# How flux closes a nanotube's gap

The tube is a round, unstrained (383,0) carbon nanotube in a tight-binding model with one orbital per atom and equal hopping on all bonds. Spin energies, curvature and electron–electron interaction are left out. $K$ and $K'$ are the wavevectors where graphene's bands touch.

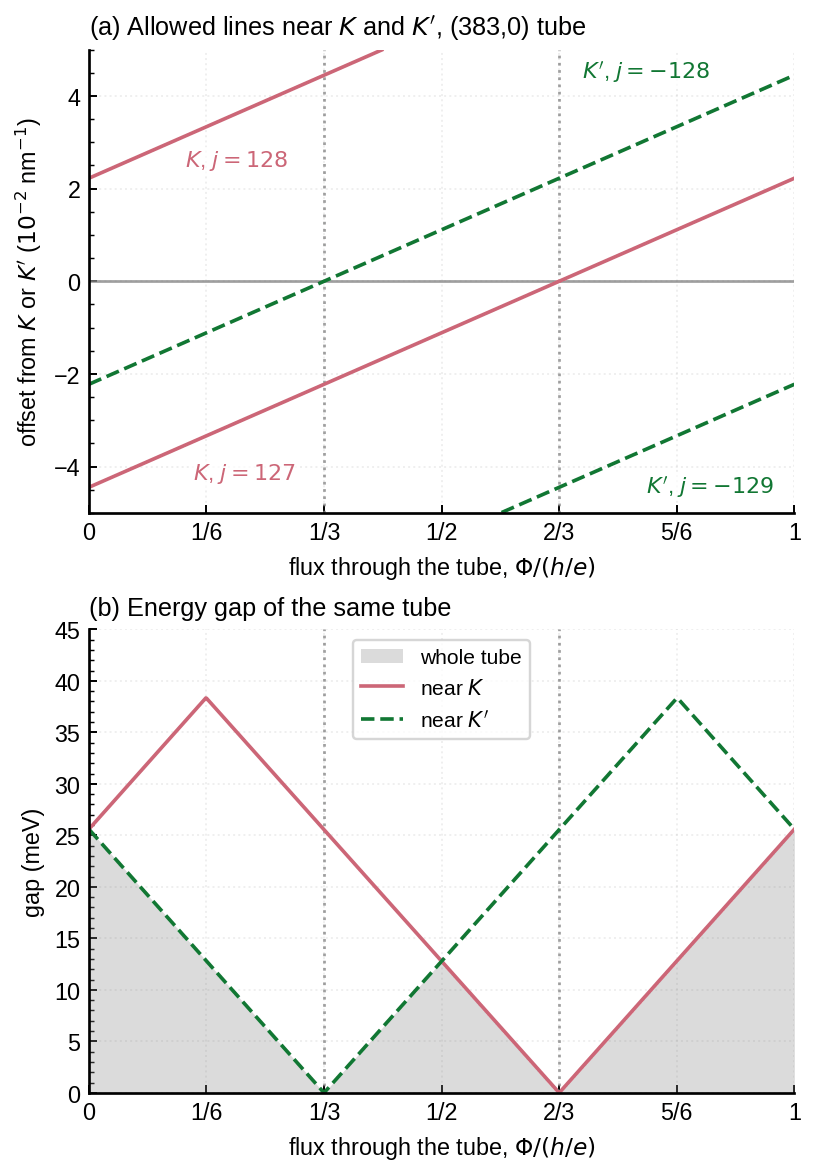

## Panel (a): sliding lines

**Left edge, the two solid lines.** A wave must fit around the circumference, so only separate lines of wavevector are allowed, numbered by the integer $j$. Their spacing is $2/d$, where $d$ is the diameter. Reading about $6.6\times10^{-2}$ nm$^{-1}$ gives $d\approx30$ nm.

**Right edge, $j=127$.** It ends at the height where $j=128$ began. One flux quantum $h/e$ moves every line into its neighbour's place, so the spectrum repeats.

**Dashed line meeting the grey zero line.** Here an allowed line runs through $K'$ itself. Multiply the flux at this crossing by $h/e=4136$ T nm² and divide by the cross-section, $\pi d^2/4\approx707$ nm². The axial field needed is just under 2 T.

## Panel (b): from distance to energy

**Left edge, where the curves meet.** Near $K$ and $K'$ the gap is $2\hbar v|p|$, with $p$ the offset of the nearest line and $v$ the band velocity. A gap of 25.6 meV at an offset of $2.2\times10^{-2}$ nm$^{-1}$ gives $\hbar v\approx0.58$ eV nm.

**Solid peak.** Look straight up to panel (a): the two solid lines lie equally far above and below zero. Beyond this flux the other line is nearer, and the gap near $K$ turns round. Half a line spacing therefore sets the largest gap either valley can have.

**Grey tip in the middle.** The whole tube's gap is the smaller of the two valley gaps. This tip lies midway between closures one third of a quantum apart. Continue the pattern past the right edge, and the next closure is two thirds away. With equal slopes, the peak at a whole flux quantum must be twice as high as the middle one.